\section*{Recombination current of a Schottky depletion region}

\subsection*{Statement}

A forward-biased Schottky contact on an n-type semiconductor has a trap level at the intrinsic level, with equal lifetimes $\tau$ for electrons and holes. Let $E_0$ be the field strength at the plane where $n=p$, taken at the applied bias $V$. If the field is uniform around that plane, if the plane lies several $kT$ of band bending inside both ends of the depletion region, and if $qV\gg kT$, the recombination component of the current density is
\begin{equation}
J_{\mathrm{rec}}=\frac{\pi kT\,n_i}{2\tau E_0}\,e^{qV/2kT}.
\label{eq:general}
\end{equation}

A model that contains this result has one two-state trap level and one slab of uniform field. With
\begin{equation}
v=\frac{qV}{kT},\qquad u=\frac{q(\psi-\psi_0)}{kT},
\label{eq:scaled}
\end{equation}
where $\psi$ is the electrostatic potential and $\psi_0$ its value at the plane $n=p$, let the slab extend from $u=-a$ on the metal side to $u=b$ on the bulk side. For every $v>0$ its current density is
\begin{equation}
J=\frac{kT\,n_i}{\tau E_0}\sqrt{e^{v}-1}\;\bigl[g(a)+g(b)\bigr],
\qquad
g(y)=\arctan\!\left(\sqrt{\tanh\frac v4}\,\tanh\frac y2\right).
\label{eq:slab}
\end{equation}
For a wide slab, $a,b\to\infty$, this becomes
\begin{equation}
J_\infty=\frac{kT\,n_i}{\tau E_0}\sqrt{e^{v}-1}\;\arccos\!\left(e^{-v/2}\right).
\label{eq:wide}
\end{equation}
The ratio of \eqref{eq:wide} to \eqref{eq:general} tends to 1 as $v\to\infty$, so the model yields the coefficient $\pi/2$ and the exponent $qV/2kT$ without adjustment.

\subsection*{Premises and conventions}

The coordinate $x$ runs from the metal into the semiconductor. The potential $\psi$ rises with $x$, and $E=d\psi/dx>0$ denotes the field strength. Forward bias has $V>0$, and forward current density is counted positive. The elementary charge is $q>0$. The proof uses four premises.

\begin{enumerate}
\item Electrons and holes obey Boltzmann statistics.
\item The two quasi-Fermi levels are flat across the depletion region. The electron level lies $qV$ above the hole level, which coincides with the Fermi level of the metal.
\item The trap has unit degeneracy and lies at the intrinsic level. Its two capture coefficients are equal, its emission coefficients keep their equilibrium values, and its occupation is stationary.
\item In the slab the field has the uniform strength $E_0$.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: the two-state trap.}
Let $f$ be the probability that the trap holds an electron, $N_t$ the trap density and $C$ the common capture coefficient, so that $\tau=1/(CN_t)$. Electrons are captured at the rate $n(1-f)/\tau$ per volume. Detailed balance in equilibrium fixes the emission rate: for a level at the intrinsic level it is $n_i f/\tau$. Holes are captured at the rate $pf/\tau$ and emitted at the rate $n_i(1-f)/\tau$. A stationary occupation requires equal net capture of both carriers,
\begin{equation}
n(1-f)-n_i f=pf-n_i(1-f),
\label{eq:balance}
\end{equation}
which gives
\begin{equation}
f=\frac{n+n_i}{n+p+2n_i}.
\label{eq:occupation}
\end{equation}
Insertion into the net electron capture rate gives the recombination rate per volume,
\begin{equation}
U=\frac{np-n_i^2}{\tau\,(n+p+2n_i)}.
\label{eq:srh}
\end{equation}

\paragraph{Step 2: carriers in the potential.}
Flat quasi-Fermi levels make $np=n_i^2e^{v}$ at each point. At the plane $u=0$ both densities therefore equal $n_ie^{v/2}$. Away from it, Boltzmann statistics give
\begin{equation}
n=n_i\,e^{v/2+u},\qquad p=n_i\,e^{v/2-u}.
\label{eq:densities}
\end{equation}
With these densities \eqref{eq:srh} becomes
\begin{equation}
U=\frac{n_i}{\tau}\,\frac{\sinh(v/2)}{\cosh u+e^{-v/2}}.
\label{eq:rate}
\end{equation}
The rate is even in $u$ and peaks at the plane $n=p$, with the value
\begin{equation}
U_{\max}=\frac{n_i}{2\tau}\left(e^{v/2}-1\right).
\label{eq:peak}
\end{equation}

\paragraph{Step 3: from rate to current.}
In the steady state the electron continuity equation reads $dJ_n/dx=qU$. The electron current density at the bulk side of the slab thus exceeds that at the metal side by $q\int U\,dx$. This difference is the recombination current density. In a uniform field $dx=(kT/qE_0)\,du$, hence
\begin{equation}
J=\frac{kT\,n_i}{\tau E_0}\,\sinh\frac v2\int_{-a}^{b}\frac{du}{\cosh u+e^{-v/2}}.
\label{eq:integral}
\end{equation}

\paragraph{Step 4: the integral.}
Put $c=e^{-v/2}$ and $t=\tanh(u/2)$. Then $\cosh u=(1+t^2)/(1-t^2)$ and $du=2\,dt/(1-t^2)$, so that
\begin{equation}
\int\frac{du}{\cosh u+c}
=\int\frac{2\,dt}{(1+c)+(1-c)t^2}
=\frac{2}{\sqrt{1-c^2}}\arctan\!\left(\sqrt{\frac{1-c}{1+c}}\;t\right).
\label{eq:primitive}
\end{equation}
Here $(1-c)/(1+c)=\tanh(v/4)$, and the prefactor combines as
\begin{equation}
\frac{2\sinh(v/2)}{\sqrt{1-e^{-v}}}=\sqrt{e^{v}-1}.
\label{eq:prefactor}
\end{equation}
Evaluation at $u=b$ and $u=-a$ gives \eqref{eq:slab}.

\paragraph{Step 5: the limits.}
With $c=\cos\theta$ one has $\sqrt{(1-c)/(1+c)}=\tan(\theta/2)$. For a wide slab $g(a)$ and $g(b)$ each tend to $\theta/2$, and their sum is $\theta=\arccos(e^{-v/2})$. This is \eqref{eq:wide}. As $v\to\infty$ the arccosine tends to $\pi/2$ and $\sqrt{e^v-1}$ approaches $e^{v/2}$ in ratio, which gives \eqref{eq:general}. $\square$

\subsection*{Comparison with the general statement}

Let $R$ be the model current density divided by the right side of \eqref{eq:general}. From \eqref{eq:slab},
\begin{equation}
R=\frac2\pi\sqrt{1-e^{-v}}\;\bigl[g(a)+g(b)\bigr].
\label{eq:ratio}
\end{equation}
Two limits separate the conditions on bias and on position. For a wide slab, expansion in $e^{-v/2}$ gives
\begin{equation}
R=1-\frac2\pi\,e^{-v/2}+O(e^{-v}).
\label{eq:biasloss}
\end{equation}
For $v\to\infty$ at fixed ends, the identity $\pi/4-\arctan\tanh(y/2)=\arctan e^{-y}$ gives
\begin{equation}
R=1-\frac2\pi\left(\arctan e^{-a}+\arctan e^{-b}\right).
\label{eq:endloss}
\end{equation}
Both deviations fall exponentially: the first with half the bias in units of $kT/q$, the second with the band bending between the plane and each end in units of $kT$. If the plane coincides with the metal interface, $a=0$, and $b$ is large, \eqref{eq:endloss} gives $R=1/2$: half of the recombination peak has been cut off.

\begin{center}
\begin{tabular}{ccc}
\hline
$k$ & $R$ for $v=k$, $a,b\to\infty$ & $R$ for $v\to\infty$, $a=b=k$\\
\hline
1 & 0.4652 & 0.5512\\
2 & 0.7069 & 0.8287\\
4 & 0.9052 & 0.9767\\
8 & 0.9882 & 0.9996\\
\hline
\end{tabular}
\end{center}

At small bias \eqref{eq:wide} has a different form. Since $\arccos(e^{-v/2})$ and $\sqrt{e^v-1}$ both approach $\sqrt v$, the current density becomes linear in the voltage,
\begin{equation}
J_\infty\to\frac{q\,n_iV}{\tau E_0}\qquad(v\to0^+).
\label{eq:linear}
\end{equation}
It vanishes at $V=0$, whereas the right side of \eqref{eq:general} does not.

The quotient of \eqref{eq:general} and $qU_{\max}$ defines an effective recombination width. For $v\to\infty$ it is
\begin{equation}
w_{\mathrm{rec}}=\frac{\pi kT}{qE_0}.
\label{eq:width}
\end{equation}
The current density is then $qU_{\max}w_{\mathrm{rec}}$: a stronger field compresses the zone in which both carriers are present and lowers the current.

\subsection*{Field that varies with position}

For a monotonic potential with field strength $E(u)$, the substitution $dx=kT\,du/[qE(u)]$ places $1/E(u)$ inside the integral. If $E(u)$ stays between $(1-\delta)E_0$ and $(1+\delta)E_0$ for $-a\le u\le b$, with $0<\delta<1$, the contribution of this interval lies between $J/(1+\delta)$ and $J/(1-\delta)$, where $J$ is the slab result \eqref{eq:slab}.

Now let the donor density $N_D$ be uniform and let the space charge density be $qN_D$ up to a sharp depletion edge at $x=W$, where $n=N_D$. By \eqref{eq:densities} the edge lies at
\begin{equation}
b=\ln\frac{N_D}{n_i}-\frac{v}{2}.
\label{eq:b}
\end{equation}
Poisson's equation with permittivity $\varepsilon_s$ gives, at the plane $n=p$,
\begin{equation}
E_0=\sqrt{\frac{2N_D\,kT\,b}{\varepsilon_s}},\qquad
E(u)=E_0\sqrt{1-\frac ub}.
\label{eq:field}
\end{equation}
The expansion $(1-u/b)^{-1/2}=1+u/2b+3u^2/8b^2+\dots$ has a linear term that cancels by symmetry in the integral over $1/\cosh u$. With
\begin{equation}
\int_{-\infty}^{\infty}\frac{du}{\cosh u}=\pi,\qquad
\int_{-\infty}^{\infty}\frac{u^2\,du}{\cosh u}=\frac{\pi^3}{4},
\label{eq:moments}
\end{equation}
the high-bias ratio for large $a$ and $b$ is
\begin{equation}
R=1+\frac{3\pi^2}{32\,b^2}+O(b^{-4}).
\label{eq:curvature}
\end{equation}
Thus the field at the plane $n=p$ is the proper one to insert in \eqref{eq:general}: with this choice the first-order effect of the field gradient drops out.

The bias also changes $E_0$, because $b$ falls by $1/2$ when $v$ rises by 1. Define the ideality factor $\eta$ by $1/\eta=d\ln J_{\mathrm{rec}}/dv$. Then \eqref{eq:general} and \eqref{eq:field} give
\begin{equation}
\eta=\frac{2}{1+1/(2b)}.
\label{eq:ideality}
\end{equation}
It equals 2 for a field held constant and is smaller than 2 for uniform doping.

\subsection*{Position of the plane}

Let $\phi_B$ be the barrier height in volts, $E_{\mathrm g}$ the band gap energy, and let both bands have the same effective density of states $N$. The intrinsic level then lies at midgap, and
\begin{equation}
n_i=N\,e^{-E_{\mathrm g}/2kT}.
\label{eq:ni}
\end{equation}
At the interface the intrinsic level lies $q\phi_B-E_{\mathrm g}/2$ above the hole quasi-Fermi level. At the plane $n=p$ it lies $qV/2$ above that level. The difference is the band bending on the metal side,
\begin{equation}
a=\frac{q\phi_B-E_{\mathrm g}/2-qV/2}{kT}.
\label{eq:a}
\end{equation}
The plane reaches the metal when $a=0$, at the bias
\begin{equation}
V^{*}=2\phi_B-\frac{E_{\mathrm g}}{q}.
\label{eq:vstar}
\end{equation}
For uniform doping the barrier height enters neither $b$ nor $E_0$. It acts through $a$, and so affects whether the plane lies far enough from the metal for \eqref{eq:general} to apply.

\subsection*{Numbers: PtSi on n-type Si}

The contact has a barrier of 0.85 V, a temperature of 250 K and a forward bias of 0.3 V. The band gap is 1.12 eV (compiled value at 300 K, Wing 2021) and the static dielectric constant is 11.7 (compiled value at 300 K, Ioffe Institute). The model assumes that both values also hold at 250 K. Further assumed parameters are an effective density of states of 10¹⁹ cm$^{-3}$ for each band, a donor density of 10¹⁶ cm$^{-3}$ and a lifetime of 1000 ns. The currents below are therefore results of the model.

Equation \eqref{eq:ni} gives $n_i=$ 5.14 × 10⁷ cm$^{-3}$. The scaled bias is $v=$ 13.9, and the two distances in band bending are $a=$ 6.50 and $b=$ 12.1. The plane thus lies more than $6kT$ inside the metal end and more than $10kT$ inside the bulk end. It would reach the metal at $V^{*}=$ 0.580 V.

The depletion width is 228 nm, and the plane $n=p$ lies 44.0 nm from the metal. The field there is 28.4 kV/cm, and \eqref{eq:width} gives a recombination width of 23.8 nm. The hole density at the metal end, $n_ie^{v/2+a}$, is 3.61 × 10¹³ cm$^{-3}$. This is less than one hundredth of the donor density, so holes change the assumed space charge by less than one percent.

Three current densities can now be compared. The third follows from integrating \eqref{eq:srh} through the parabolic potential of the whole depletion region.

\begin{center}
\begin{tabular}{lc}
\hline
Calculation & $J$ (nA/cm$^2$)\\
\hline
General statement \eqref{eq:general} & 10.357\\
Uniform-field slab \eqref{eq:slab} & 10.341\\
Parabolic potential, integrated & 10.413\\
\hline
\end{tabular}
\end{center}

The slab lies below the general statement because of finite bias and finite ends. By \eqref{eq:biasloss} the bias removes 0.060 percent, and by \eqref{eq:endloss} the metal end removes 0.096 percent. The curvature of the potential acts in the opposite direction and adds 0.63 percent by \eqref{eq:curvature}. Added together, these three terms predict a ratio of 1.0047 between the parabolic result and the general statement. The direct integration gives 1.0054. The ideality factor from \eqref{eq:ideality} is 1.92.

The forward bias $V$ is varied from near zero to $V^{*}$ in the figure, which shows the slab and parabolic current densities, each divided by \eqref{eq:general} at the same bias; the temperature of 250 K, the barrier of 0.85 V, the donor density of 10¹⁶ cm$^{-3}$ and the other material parameters are held fixed. Both ratios rise from near zero, level off close to 1, and fall again as the plane $n=p$ approaches the metal. At $V^{*}$ the slab retains about half of the general value, and the parabolic potential somewhat more.

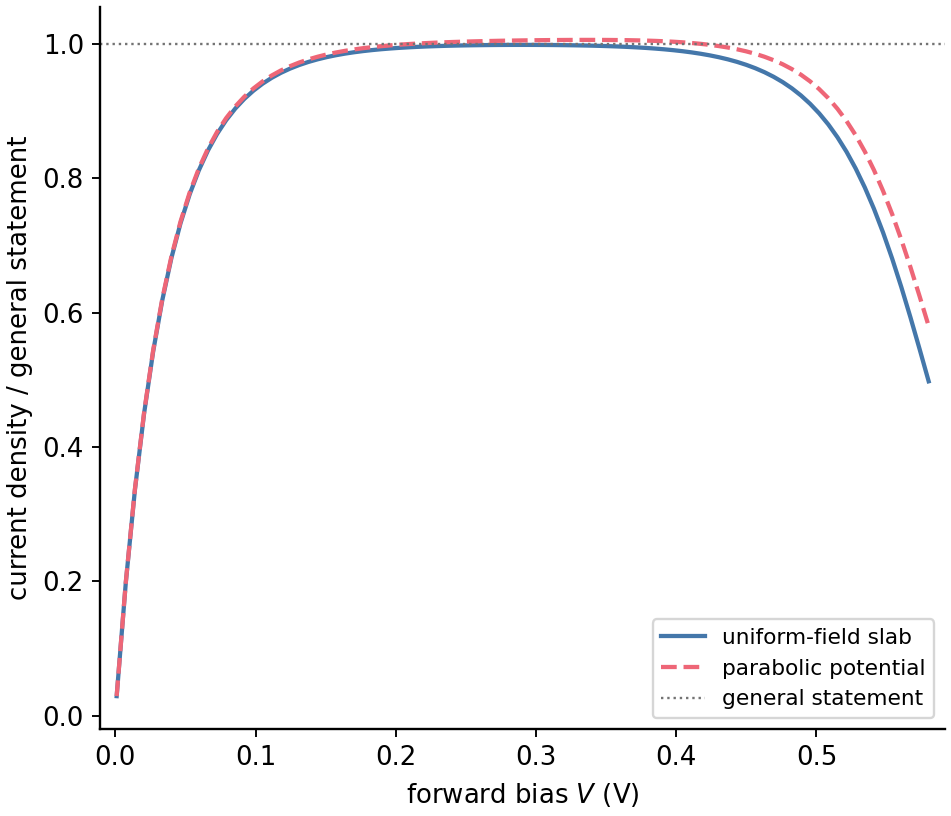

